# Temperature errors and the false correlation of trap energy and cross-section

**Result.** Deep-level transient spectroscopy (DLTS) yields $n$ pairs of emission rate and temperature for one trap. Independent temperature errors of standard deviation $s$ give the fitted activation energy, for a narrow scan, the standard deviation

$$s_E=\frac{(E+2kT_m)\,s}{kT_m^2\,S},\qquad S^2=\sum_i (x_i-\bar x)^2,\qquad x_i=\frac{1}{kT_i},\qquad \bar x=\frac{1}{kT_m}.$$

An energy error $\delta E$ carries with it a shift $\delta E/kT_m$ of the logarithm of the fitted cross-section. Repeated fits to one and the same trap therefore scatter along a line.

## 1. Premises and conventions

- $k$ is Boltzmann's constant, $E>0$ the activation energy and $\sigma$ the capture cross-section. Both $E$ and $\sigma$ are independent of temperature.
- The band is parabolic and non-degenerate, with effective mass $m^*$ independent of temperature. The degeneracy ratio of the trap is set to 1.
- Each rate window fixes an emission rate $e_i$ without error. $T_i$ is the true temperature at which the trap emits at this rate.
- The recorded temperature is $\hat T_i=T_i+\delta_i$. The $\delta_i$ are independent, with mean zero and common standard deviation $s$.
- The fit is an unweighted straight line. Errors are kept to first order in $\delta_i$.
- $T_m$ is defined by $\bar x=1/(kT_m)$, so it is the harmonic mean of the $T_i$.

A hat marks a recorded or fitted quantity. Logarithms are taken of numerical values in fixed units.

## 2. The Arrhenius line

Detailed balance gives $e=\sigma v N_c\,e^{-E/kT}$, with

$$v=\sqrt{\frac{3kT}{m^*}},\qquad N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2}.$$

The product is $vN_c=\gamma T^2$, where

$$\gamma=\frac{2\sqrt3\,(2\pi)^{3/2}m^*k^2}{h^3}.$$

Hence the true points obey

$$y_i\equiv\ln\frac{e_i}{T_i^2}=A-Ex_i,\qquad A=\ln(\gamma\sigma).$$

Since $\gamma$ is a fixed constant, an error of $A$ is an error of $\ln\sigma$.

## 3. One temperature error moves both coordinates

The recorded coordinates are $\hat x_i=1/(k\hat T_i)$ and $\hat y_i=\ln(e_i/\hat T_i^2)$. The vertical distance of the recorded point from the true line is

$$r_i=\hat y_i-(A-E\hat x_i)=-2\ln\!\left(1+\frac{\delta_i}{T_i}\right)+\frac{E}{k(T_i+\delta_i)}-\frac{E}{kT_i}.$$

To first order,

$$r_i=-g_i\delta_i,\qquad g_i=\frac{2}{T_i}+\frac{E}{kT_i^2}=\frac{E+2kT_i}{kT_i^2}.$$

The term $2kT_i$ comes from the division by $\hat T_i^2$. It adds to $E$, because a reading that is too high lowers $\hat y_i$ and also moves the point to smaller $x$, where the true line lies higher.

## 4. Errors of the fitted parameters

Write the recorded data as $\hat y_i=A-E\hat x_i+r_i$. For given abscissas, least squares is linear in the ordinates, and it returns the exact line for the part $A-E\hat x_i$. The remainder $r_i$ changes the slope by $\sum_i(\hat x_i-\bar{\hat x})r_i/\hat S^2$, where $\hat S^2=\sum_i(\hat x_i-\bar{\hat x})^2$. The slope is $-\hat E$, so

$$\hat E-E=-\frac{\sum_i(\hat x_i-\bar{\hat x})\,r_i}{\hat S^2}.$$

The fitted line passes through the centroid of the data:

$$\hat A=\bar{\hat y}+\hat E\,\bar{\hat x}=A+\bar r+(\hat E-E)\,\bar{\hat x}.$$

Since $r_i$ is already of first order, $\hat x_i$ may be replaced by $x_i$ in its coefficients. This gives

$$\delta E=\frac{1}{S^2}\sum_i(x_i-\bar x)\,g_i\delta_i,$$

$$\delta\ln\sigma=\bar x\,\delta E-\frac1n\sum_i g_i\delta_i .$$

The first term of the second equation is the shift $\delta E/kT_m$. The second term is the mean vertical displacement of the data.

## 5. The narrow scan

Expressed through $x$, the sensitivity is $g(x)=kx(Ex+2)$. Let $g_m=g(\bar x)$ and $x_i=\bar x(1+\eta_i)$, with $|\eta_i|\le u<1$. Then

$$\frac{g_i}{g_m}=(1+\eta_i)(1+p\,\eta_i),\qquad p=\frac{E\bar x}{E\bar x+2},\qquad 0<p<1.$$

Therefore

$$(1-u)^2\le \frac{g_i}{g_m}\le(1+u)^2 .$$

Any fitted quantity whose error has the form $\sum_i c_ig_i\delta_i$ has the standard deviation $s\sqrt{\sum_i c_i^2g_i^2}$. Replacing every $g_i$ by $g_m$ thus gives a value from which the first-order result differs by a factor between $(1-u)^2$ and $(1+u)^2$. "Narrow" means that this factor is set to 1.

For the energy, $c_i=(x_i-\bar x)/S^2$ and $\sum_i c_i^2=1/S^2$. Hence

$$s_E=\frac{g_ms}{S}=\frac{(E+2kT_m)\,s}{kT_m^2\,S}.$$

**Equally spaced temperatures.** To leading order in $u$, $x_i-\bar x=-(T_i-\bar T)/(kT_m^2)$, where $\bar T$ is the arithmetic mean. The factors $kT_m^2$ cancel. For $n$ equally spaced temperatures over a span $W$,

$$\sum_i(T_i-\bar T)^2=\frac{W^2n(n+1)}{12(n-1)},$$

so that

$$s_E=(E+2kT_m)\,\frac{s}{W}\sqrt{\frac{12(n-1)}{n(n+1)}} .$$

At fixed $n$ and $T_m$, doubling the span halves the energy error within this order.

## 6. The compensation line

With $g_i=g_m$, the covariance of $\delta E$ and the mean displacement is proportional to $\sum_i(x_i-\bar x)=0$. The two parts of $\delta\ln\sigma$ are uncorrelated, and

$$s_{\ln\sigma}^2=\bar x^2s_E^2+\frac{g_m^2s^2}{n},\qquad \mathrm{Cov}(\delta E,\delta\ln\sigma)=\bar x\,s_E^2 .$$

The regression slope of $\ln\hat\sigma$ on $\hat E$ over repeated scans is the covariance divided by $s_E^2$:

$$\frac{\mathrm{Cov}(\delta E,\delta\ln\sigma)}{s_E^2}=\bar x=\frac1{kT_m}.$$

The correlation coefficient is

$$\rho=\frac{\bar x s_E}{s_{\ln\sigma}}=\left(1+\frac{S^2}{n\bar x^2}\right)^{-1/2}.$$

Here $S^2/n$ is the mean squared deviation of $x_i$. It is at most $u^2\bar x^2$, so $\rho\ge(1+u^2)^{-1/2}$, and $\rho$ tends to 1 as the scan narrows. The size $s$ of the temperature error cancels from $\rho$: better thermometry shortens the cloud of fitted points but leaves its correlation unchanged.

The correlation is false in this sense: $E$ and $\sigma$ were the same in every scan. A line of slope $1/kT_m$ in a plot of $\ln\hat\sigma$ against $\hat E$ therefore does not by itself show that several traps are present.

## 7. What the scan does determine

The fit predicts an emission rate $\hat e$ at a chosen, exactly known temperature $T'$. With $x'=1/(kT')$,

$$\delta\ln\hat e(T')=\delta\ln\sigma-x'\delta E=(\bar x-x')\,\delta E-\frac1n\sum_i g_i\delta_i .$$

In the narrow scan its standard deviation is

$$s_{\ln e}(T')=g_ms\sqrt{\frac1n+\frac{(x'-\bar x)^2}{S^2}} .$$

The minimum, $g_ms/\sqrt n$, lies at $T'=T_m$. There the errors of $E$ and $\ln\sigma$ cancel except for the mean displacement. Treating them as independent would replace this minimum by $\sqrt{s_{\ln\sigma}^2+\bar x^2s_E^2}$. An error statement for $E$ and $\sigma$ thus needs their covariance. Equivalently, one may state $\hat E$ and $\hat e(T_m)$, whose errors are uncorrelated in the narrow scan.

## 8. A common offset follows another line

Let all readings share one error, $\delta_i=\delta$. The expansion

$$g(x)=g_m+2k(E\bar x+1)(x-\bar x)+kE(x-\bar x)^2$$

is complete, since $g$ is quadratic. Insert it into the sums of section 4. The constant term drops out of $\delta E$, and to leading order in $u$

$$\delta E=2k(E\bar x+1)\,\delta=\frac{2(E+kT_m)}{T_m}\,\delta .$$

For the cross-section,

$$\delta\ln\sigma=\bar x\,\delta E-g_m\delta=kE\bar x^2\,\delta=\frac{E}{kT_m^2}\,\delta .$$

The ratio of the two shifts is

$$\frac{\delta\ln\sigma}{\delta E}=\frac{1}{2kT_m}\,\frac{E}{E+kT_m}<\frac1{2kT_m}.$$

This is less than half the slope of the compensation line. A constant offset shared by all readings thus moves the fitted point in a direction different from that line.

## 9. Numerical illustration: a model trap in β-Ga₂O₃

Take a model deep trap in n-type β-Ga₂O₃ with assumed activation energy 0.8 eV, assumed cross-section 10⁻¹⁵ cm² and assumed effective mass 0.3 electron masses. The results are those of this model.

The rate windows place 9 peaks at equal steps of 5 K from 380 K to 420 K. The corresponding emission rates run from 3.46 s⁻¹ to 43.3 s⁻¹. Each temperature has an independent error of standard deviation 2 K.

**Scan.** The harmonic mean is $T_m$ = 399.6 K, so $\bar x$ = 29.0 eV⁻¹. The spread is $S$ = 2.82 eV⁻¹, and the largest relative deviation is $u$ = 0.0515.

**Sensitivity.** $g_m$ = 0.0631 K⁻¹, so one temperature error of one standard deviation displaces a point vertically by 0.126.

**Fitted parameters.** The second column uses $g_m$ for all points; the third keeps each $g_i$.

| Quantity | Narrow scan | Individual $g_i$ |
|---|---|---|
| $s_E$ (meV) | 44.9 | 45.3 |
| $s_{\ln\sigma}$ | 1.30 | 1.31 |
| $\rho$ | 0.99948 | 0.99949 |

An energy error of $+s_E$ shifts $\ln\hat\sigma$ by $s_E/kT_m$ = 1.30 along the compensation line. One standard deviation of $\ln\hat\sigma$ is a factor of 3.68 in the cross-section, which spans 2.72 × 10⁻¹⁶ cm² to 3.68 × 10⁻¹⁵ cm².

**Predicted rate.** At $T_m$ the standard deviation of $\ln\hat e$ is 0.0421. Ignoring the covariance would give 1.84. Extrapolated to 300 K, the standard deviation with covariance is 0.435.

The prediction of an emission rate from the fitted line, section 7, is plotted here against the chosen temperature $T'$ for the narrow scan, with 9 peaks from 380 K to 420 K and $s$ = 2 K held fixed. With the covariance, the standard deviation of $\ln\hat e$ has a sharp minimum at $T_m$ and grows on both sides. Without it the minimum is missing, and at $T_m$ the error is overstated by a factor of 44.

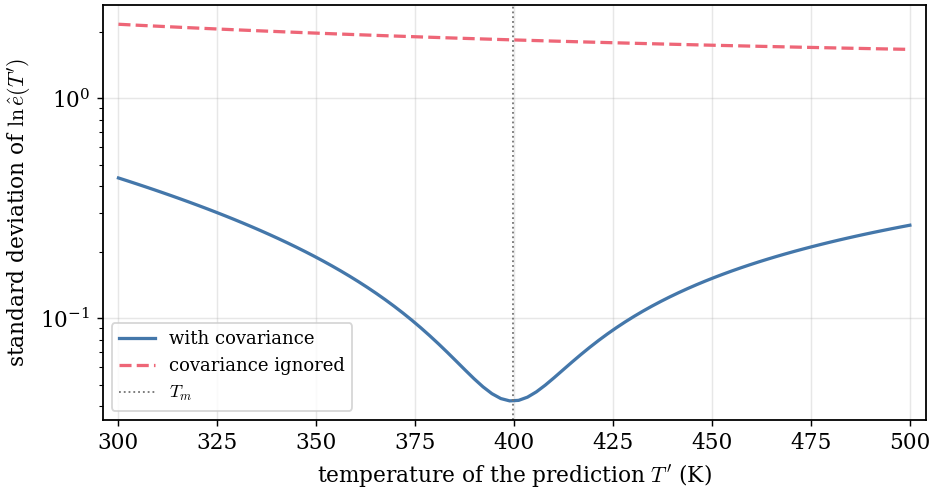

**Common offset.** If all readings were instead too high by 2 K, the leading-order shifts would be 8.35 meV in $\hat E$ and 0.116 in $\ln\hat\sigma$.